# The domain-wall argument for short-range and long-range Ising chains

## Conventions and statement

**The chain.** Spins $s_i=\pm1$ occupy the sites $i=1,\dots,L$ of a chain with free ends. The energy is

$$H=-\sum_{i<j}J(j-i)\,s_is_j,\qquad J(r)=\frac{J}{r^a},\qquad J>0,\quad a>1. \tag{1}$$

Each pair is counted once, and $a>1$ keeps the energy per spin finite. The nearest-neighbour chain has $J(1)=J$ and $J(r)=0$ for $r>1$. The temperature is positive, $\beta=1/kT$ and $K=\beta J$. The symbol $\zeta$ is Riemann's zeta function and $\gamma$ is Euler's constant.

**Gaps, walls and the window.** Gap $n$ lies between sites $n$ and $n+1$, and it holds a wall when $s_n\ne s_{n+1}$. Take $L$ to be a multiple of 4. The window $W$ is the set of the $L/2$ central gaps, $L/4<n\le 3L/4$.

**What "no order" means.** Let $C(x)$ be the supremum of the thermal average $\langle s_is_{i+x}\rangle$ over all finite chains and all positions $i$. There is no order if $C(x)\to0$ as $x\to\infty$. The mean square magnetisation per spin is at most $[1+2\sum_{x<L}C(x)]/L$, so it then tends to zero.

**The result.** A wall placed anywhere in the window has the free energy

$$\Delta F=\Delta E(L)-kT\ln L+kT\ln2, \tag{2}$$

where the constant comes from the width of the window.

- For $a>2$, $\Delta E$ is bounded, and there is no order at any $T>0$.
- For $a=2$, $\Delta E=2J\ln L+O(1)$, and order requires $kT\le2J$.
- For $1<a<2$, $\Delta E$ grows as $L^{2-a}$, and the argument excludes order at no temperature.
- In the nearest-neighbour chain the density of walls is $\rho=1/(1+e^{2K})$.

## First route: counting spin configurations

**Where the factor 2 comes from.** Start with all spins up and reverse those to the right of gap $n$. A pair on one side of the gap keeps its energy. A pair that straddles it goes from $-J(r)$ to $+J(r)$. The wall therefore costs

$$E_n=2\sum_{i=1}^{n}\sum_{j=n+1}^{L}J(j-i).$$

**How to do the double sum.** On an infinite line, take a block of $\ell$ sites. The number of pairs of length $r$ with the left end in the block and the right end beyond it is $\min(r,\ell)$. The coupling of the block to everything on its right is thus $Jf(\ell)$, with

$$f(\ell)=\sum_{r=1}^{\infty}\frac{\min(r,\ell)}{r^a}=\sum_{r\le\ell}r^{1-a}+\ell\sum_{r>\ell}r^{-a}.$$

The sum $Jf(n)+Jf(L-n)$ contains the coupling between the two parts of the chain, together with the coupling of both parts to the sites beyond $L$. The latter is $Jf(L)$. Subtracting it gives

$$E_n=2J\,[f(n)+f(L-n)-f(L)]. \tag{3}$$

**Why the dividing exponent is 2.** The first sum in $f$ has the terms $r^{1-a}$, because $r$ pairs of length $r$ cross a given gap, and its limit is finite for $a>2$. Comparison with an integral gives $\ell^{2-a}/(a-1)+O(\ell^{1-a})$ for the second term. Hence $f\to\zeta(a-1)$ for $a>2$. For $a=2$ the harmonic sum gives $f=\ln\ell+\gamma+1+o(1)$. For $1<a<2$ the first sum is $\ell^{2-a}/(2-a)+O(1)$, and the two terms add to $\ell^{2-a}/[(a-1)(2-a)]+O(1)$.

Put $n=\xi L$ in (3). Uniformly in the window,

$$E_n=\begin{cases}2J\zeta(a-1)+o(1), & a>2,\\ 2J\left(\ln[L\xi(1-\xi)]+1+\gamma\right)+o(1), & a=2,\\ 2JL^{2-a}\,\dfrac{\xi^{2-a}+(1-\xi)^{2-a}-1}{(a-1)(2-a)}+O(1), & 1<a<2.\end{cases} \tag{4}$$

The last numerator is positive, since $\xi^{2-a}>\xi$ and $(1-\xi)^{2-a}>1-\xi$. The table lists the energy $E_{L/2}/2J$ of a central wall, computed from (3), and sets its increase between two lengths against that of the explicit terms of (4).

| $a$ | $L$ = 40 | $L$ = 160 | increase from (3) | increase from (4) |
|---|---|---|---|---|
| 3 | 1.607 | 1.636 | 0.028 | 0 |
| 2 | 3.880 | 5.266 | 1.386 | 1.386 |
| 3/2 | 9.020 | 19.498 | 10.478 | 10.479 |

**Why the wall is kept away from the ends.** A wall in the first gap costs less than $2J\zeta(a)$ for every $a>1$, but it separates a single spin from the rest and leaves the magnetisation per spin at $1-2/L$ in magnitude. A wall in the window reduces that magnitude to $1/2$ or less. Walls in the window are therefore the ones that test the order.

**Where the logarithm comes from.** Let $Z_0$ be the Boltzmann weight of the two aligned states, and $Z_1$ that of the states with a single wall, lying in $W$. Define $\Delta F$ and $\Delta E$ by

$$e^{-\beta\Delta F}=\frac{Z_1}{Z_0}=\sum_{n\in W}e^{-\beta E_n}=\frac L2\,e^{-\beta\Delta E(L)}. \tag{5}$$

The logarithm of (5) gives (2), in which the term $-kT\ln(L/2)$ counts the $L/2$ positions.

Since $\min(r,\ell)$ is concave in $\ell$, the energy (3) is concave in $n$. It is also symmetric about $L/2$. Every $E_n$ in the window, and with them $\Delta E$, therefore lies between $E_{L/4}$ and $E_{L/2}$. By (4), $\Delta E$ is bounded for $a>2$, equals $2J\ln L+O(1)$ for $a=2$, and lies between two positive multiples of $L^{2-a}$ for $1<a<2$.

**Reading the sign.** Landau's criterion, a premise of this route, is that the ordered state is unstable if $\Delta F\to-\infty$ as $L\to\infty$. For $a>2$ this happens at every positive temperature. For $a=2$,

$$\Delta F=(2J-kT)\ln L+O(1),$$

so the ordered state is unstable for $kT>2J$. At $kT=2J$ the free energy stays bounded and the criterion decides nothing. For $1<a<2$ the power outgrows the logarithm, and $\Delta F\to+\infty$ at every temperature.

Landau's criterion asks which way $\Delta F$ moves as $L$ grows, and the figure shows this with the explicit terms of (4) inserted in (5), the remainders dropped and the sum replaced by an integral. At $kT=4J$ the free energy falls for $a=3$ and $a=2$, but rises for $a=3/2$. For $a=2$ it is a straight line against $\ln L$ with slope $2J-kT$, so it is level at $kT=2J$ and rises at $kT=J$.

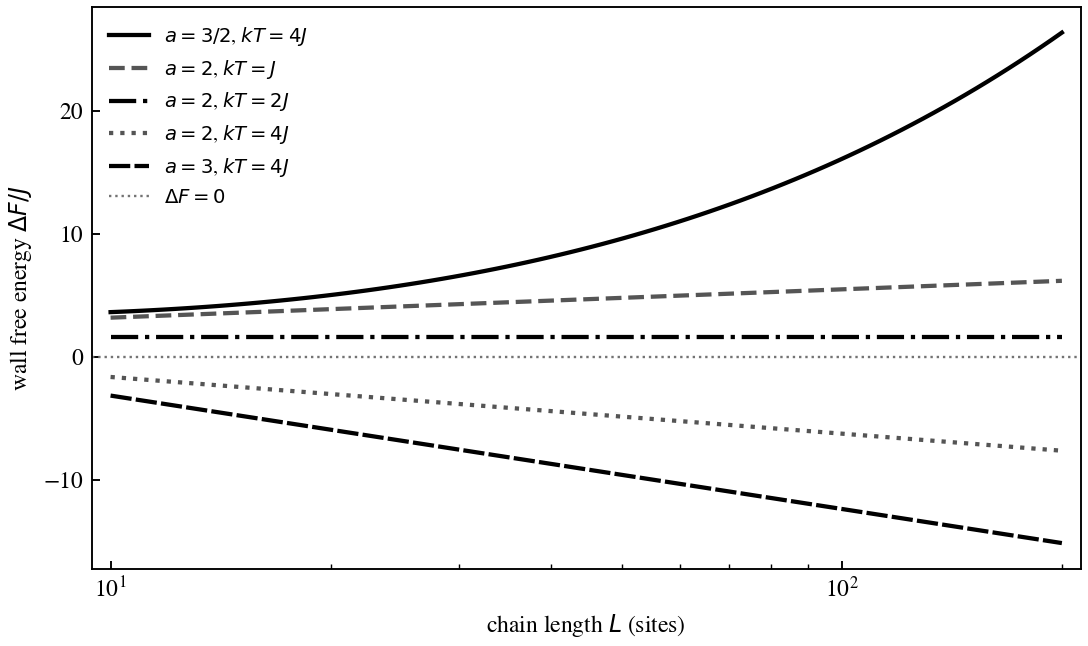

**From one wall to many.** In the nearest-neighbour chain each wall costs $2J$, wherever the others are. There are $2\binom{L-1}{q}$ states with $q$ walls. With $\rho=q/(L-1)$, Stirling's formula gives the free energy per gap above the ground state,

$$\varphi(\rho)=2J\rho+kT\,[\rho\ln\rho+(1-\rho)\ln(1-\rho)].$$

This function is convex, and its minimum lies where $2J+kT\ln[\rho/(1-\rho)]=0$, that is, at

$$\rho=\frac1{1+e^{2K}}.$$

The weight $e^{-2Kq}$ factorises over the gaps, so at any $L$ each gap holds a wall independently with this probability. Each gap then contributes a factor $1-2\rho$ to the correlation, and $\langle s_is_{i+x}\rangle=(1-2\rho)^x=(\tanh K)^x$ tends to zero.

## Second route: random bonds and cuts

**Trading spins for bonds.** For a pair at distance $r$ put $p_r=1-e^{-2\beta J(r)}$. Checking the two cases $s_i=s_j$ and $s_i\neq s_j$ shows that

$$e^{\beta J(r)s_is_j}=e^{\beta J(r)}\left[(1-p_r)+p_r\,\delta_{s_is_j}\right].$$

Multiply these factors over all pairs and expand. Call a pair an open bond if its second term is chosen, and a closed bond otherwise. Open bonds join the sites into clusters. The Kronecker deltas force a common spin on each cluster, and different clusters take their signs independently. Summing over the spins gives a bond configuration with $N_c$ clusters the Fortuin–Kasteleyn weight

$$2^{N_c}\prod_{\text{open}}p_r\prod_{\text{closed}}(1-p_r).$$

The product $s_is_j$ averages to 1 within a cluster and to 0 between clusters. Hence $\langle s_is_j\rangle$ is the probability that $i$ and $j$ are connected.

**The chance that one bond is open.** Fix all the other bonds. If they already connect the two ends, opening the bond leaves $N_c$ unchanged, and it is open with probability $p_r$. If they do not, opening it removes a cluster and with it a factor 2. The probability is then $p_r/[p_r+2(1-p_r)]=p_r/(2-p_r)$.

**The wall density again.** The nearest-neighbour chain has no loops, so the second case holds for every bond, and $p_1/(2-p_1)=\tanh K$. A wall needs a closed bond and opposite signs on the two adjoining clusters. Therefore

$$\rho=\tfrac12(1-\tanh K)=\frac1{1+e^{2K}}.$$

**Removing the cluster factor.** For general couplings, both conditional probabilities are at most $p_r$. The same holds when some of the other bonds are left unspecified, since that gives an average of the two. Decide the bonds one after another, opening each if a fresh uniform random number in $[0,1]$ falls below its conditional probability. Every bond so opened would also be opened by comparing the same number with $p_r$. Adding the bonds outside the chain destroys no connection. Thus

$$C(x)\le P(0\text{ is connected to }x), \tag{6}$$

where $P$ refers from here on to independent bonds on the infinite line, open with probabilities $p_r$. An overbar denotes the mean under $P$.

**A cut has the weight of a wall.** Take the block of sites $1,\dots,L$. Call gap $n$ a cut if no open bond with both ends in the block crosses it. By independence its probability is

$$w_n=\prod_{i\le n<j}(1-p_{j-i})=e^{-\Lambda_n},\qquad \Lambda_n=2{K}\sum_{i\le n<j}(j-i)^{-a},$$

with $i$ and $j$ in the block. Here $kT\Lambda_n$ is twice the coupling across the gap, which is the energy of a single wall. Let $N$ be the number of cuts in the window, so that $\overline N=\sum_{n\in W}w_n$. Define $\Delta F=-kT\ln\overline N$, and write $e^{-\beta\Delta E}$ for the average of $w_n$ over the $L/2$ gaps. This gives (2), now as a statement about the mean number of cuts.

**The size of the exponent, by an integral.** Assign to the pair $(i,j)$ the unit square whose lower corner is $(x,y)=(n-i,\,j-n-1)$. On it, $1+x+y$ lies between $r=j-i$ and $r+2$, so $(1+x+y)^{-a}$ falls short of $r^{-a}$ by at most $2a\,r^{-a-1}$. At most $r$ squares share a given $r$. Hence

$$\Lambda_n=2{K}(G_n+R_n),\qquad 0\le R_n\le2a\zeta(a),$$

$$G_n=\int_0^n\!dx\int_0^{L-n}\!\frac{dy}{(1+x+y)^a}=\frac{(1+n)^{2-a}+(1+L-n)^{2-a}-(1+L)^{2-a}-1}{(a-1)(2-a)}.$$

For $a=2$ the integral is instead

$$G_n=\ln\frac{(1+n)(1+L-n)}{1+L}.$$

In the window, $G_n$ is bounded for $a>2$, equals $\ln L+O(1)$ for $a=2$, and is of order $L^{2-a}$ for $1<a<2$. These are the three laws for $\Delta E$. The mean $\overline N$ is accordingly of order $L$ in the first case and of order $L^{1-2K}$ in the second. In the third it tends to zero, and so does $P(N>0)\le\overline N$.

**A large mean does not yet make a cut likely.** The mean could come from rare configurations with many cuts. The Cauchy–Schwarz inequality controls this through

$$P(N>0)\ge\overline N^{\,2}\big/\,\overline{N^2}.$$

Two gaps $n$ and $n'$ at distance $d\ge1$ are both cuts with probability $w_nw_{n'}e^{\lambda}$. The factor $e^\lambda$ corrects for the bonds that cross both gaps, which the product $w_nw_{n'}$ counts twice. Such bonds have $r>d$, and there are fewer than $r$ of each length, so

$$\lambda\le2{K}\sum_{r=d+1}^{L}r^{1-a}.$$

For $a>2$ this is at most $2{K}\zeta(a-1)$, and therefore

$$\overline{N^2}\big/\,\overline N^{\,2}\le1/\overline N+e^{2K\zeta(a-1)}.$$

For $a=2$ it gives $e^\lambda\le(L/d)^{2K}$. Across the window $G_n$ varies by at most $\ln(4/3)$, so the largest and the smallest $w_n$ differ by a factor of at most $b=\exp\left(2{K}[\ln(4/3)+4\zeta(2)]\right)$, which is independent of $L$. If $2{K}<1$,

$$\sum_{d=1}^{L}\left(\frac Ld\right)^{2K}\le\int_0^L\left(\frac Lx\right)^{2K}dx=\frac{L}{1-2{K}}.$$

Each of the $L/2$ gaps has at most two partners at a given distance, and $\overline N$ is at least $L/2$ times the smallest $w_n$. Consequently

$$\overline{N^2}\big/\,\overline N^{\,2}\le\frac1{\overline N}+\frac{4b^2}{1-2{K}}.$$

The one condition $2{K}<1$, that is $kT>2J$, makes $\overline N$ diverge and keeps this ratio bounded. For $a>2$, and for $a=2$ with $kT>2J$, there is thus a constant $c>0$ such that $P(N>0)\ge c$ for all large $L$.

**The bonds that reach outside the block.** Take the block $1,\dots,L$ and its mirror image $-L,\dots,-1$, and suppose that each has a cut in its window. The interval between the two cuts contains $[-L/4,L/4]$ and lies within $[-3L/4,3L/4]$. An open bond that leaves this interval cannot have both ends in one block, so it is longer than $L/4$.

Consider all bonds that are longer than $L/4$, have an end in $[-3L/4,3L/4]$ and do not lie within one block. That range holds at most $2L$ sites, each with two directions. For $a\ge2$ the sum of $2\beta J(r)$ over these bonds is therefore at most

$$8KL\sum_{r>L/4}r^{-2}\le8KL\,\frac4L=32\,K\equiv\Lambda_*.$$

They are all closed with probability at least $e^{-\Lambda_*}$. This event and the existence of the two cuts involve three disjoint sets of bonds and are independent. With probability at least $c^2e^{-\Lambda_*}$, then, no site of $[-L/4,L/4]$ belongs to an infinite cluster.

**From a positive probability to certainty.** Changing finitely many bonds neither creates nor removes the existence of an infinite cluster. By Kolmogorov's zero–one law for independent variables, that event has probability 0 or 1. If the probability were 1, the chance that an infinite cluster meets $[-L/4,L/4]$ would tend to 1 as $L\to\infty$, which contradicts the bound just found.

So the cluster of the origin is finite with probability 1, and the chance that it reaches a distance $x$ tends to zero. By (6), $C(x)\to0$. There is no order for $a>2$ at any positive temperature, and none for $a=2$ at $kT>2J$.

## What each route assumes

**Shared premises.** Both routes take two-valued spins, the translation-invariant pair energy (1), thermal equilibrium, and the limit $L\to\infty$ at fixed positive temperature. The numerical factor in the threshold $kT=2J$ belongs to the convention of (1), with $s_i=\pm1$ and each pair counted once.

**The first route.** It computes the wall energy on a fully aligned background, and (5) compares states with one wall to states with none. The step from this ratio to the full equilibrium state is Landau's criterion, which is assumed. For the nearest-neighbour chain the criterion is not needed, because the count of many walls includes every configuration.

**The second route.** It needs $J(r)\ge0$, so that each $p_r$ is a probability. It then uses the comparison (6), the Cauchy–Schwarz inequality and the zero–one law. Every spin configuration enters the bond expansion, and no stability criterion is assumed. It therefore proves the absence of order in the two cases in which the first route finds $\Delta F\to-\infty$.

**What is left open.** Neither route bounds the long-range chain's correlations from below. A diverging positive $\Delta F$ is thus no proof of order, and for $a=2$ the value $2J/k$ is an upper bound on an ordering temperature.

**What the threshold does not depend on.** Add a nearest-neighbour coupling $J_1\ge0$, with $K_1=\beta J_1$. It raises every $E_n$ by $2J_1$ and multiplies every $w_n$ by $e^{-2K_1}$. It changes neither $b$, nor $\lambda$, nor the bonds longer than $L/4$. Both routes then give the same threshold, which is fixed by the coefficient of the $1/r^2$ tail.

## The inverse-square chain of a Kondo impurity

**The model.** For a magnetic impurity in a metal, the setting of Fe in Cu, take a model with assumed parameters; its results are not claimed for that alloy. A spin $1/2$ couples to one channel of conduction electrons with a constant density of states $\nu_0$ per spin. The longitudinal exchange is $J_zS_zs_z$, where $s_z$ is the electron spin at the impurity and $J_z>0$ is antiferromagnetic. A transverse exchange flips the impurity spin.

**The premise that links it to the chain.** In the Anderson–Yuval representation, the values of $2S_z$ at successive steps $\tau_0$ of imaginary time form a ring, and spin flips are its walls. The length is $L=\hbar/(kT_m\tau_0)$, where $T_m$ is the temperature of the metal, so $L\to\infty$ means $T_m\to0$. Two flips $\ell$ steps apart, with $1\ll\ell\ll L$, have a weight proportional to $\ell^{-2\alpha}$, with

$$\alpha=\left(1-\frac{2\delta}{\pi}\right)^2,\qquad\delta=\arctan\frac{\pi\nu_0J_z}{4}.$$

As a premise of the model, we replace the ring by the inverse-square chain with free ends and this pair weight, and let $K_1\ge0$ set the weight per flip. The single-wall weight below refers to that chain.

**Matching the exponents.** A reversed domain of $\ell$ spins in an infinite chain is coupled to both sides and costs $4Jf(\ell)+4J_1$. For $a=2$ its weight is proportional to $\ell^{-4K}$ at large $\ell$. Hence $K=\alpha/2$, and the threshold $2{K}=1$ falls at $J_z=0$. For $J_z>0$ we have $0<\delta<\pi/2$ and $2{K}<1$. The chain then has no order: the model's spin loses the memory of its direction at long imaginary times. For $J_z<0$ we have $2{K}>1$, and order is not excluded.

**The length at which a single wall in the window reaches weight 1.** For the chain with free ends, inserting (4) in (5) and replacing the sum by an integral gives, for large $L$,

$$\frac{Z_1}{Z_0}\simeq e^{-2K_1-2K(1+\gamma)}\,L^{1-2K}\int_{1/4}^{3/4}\frac{d\xi}{[\xi(1-\xi)]^{2K}}.$$

With the assumed values $\nu_0J_z$ = 0.2 and $K_1$ = 1, the model has $\delta$ = 0.156, $\alpha$ = 0.811 and $K$ = 0.406. The weight of a wall in the window grows as $L$ to the power 0.189, with the prefactor 0.0625. It reaches 1, and $\Delta F$ changes sign, at a length of about 2.4 × 10⁶ sites.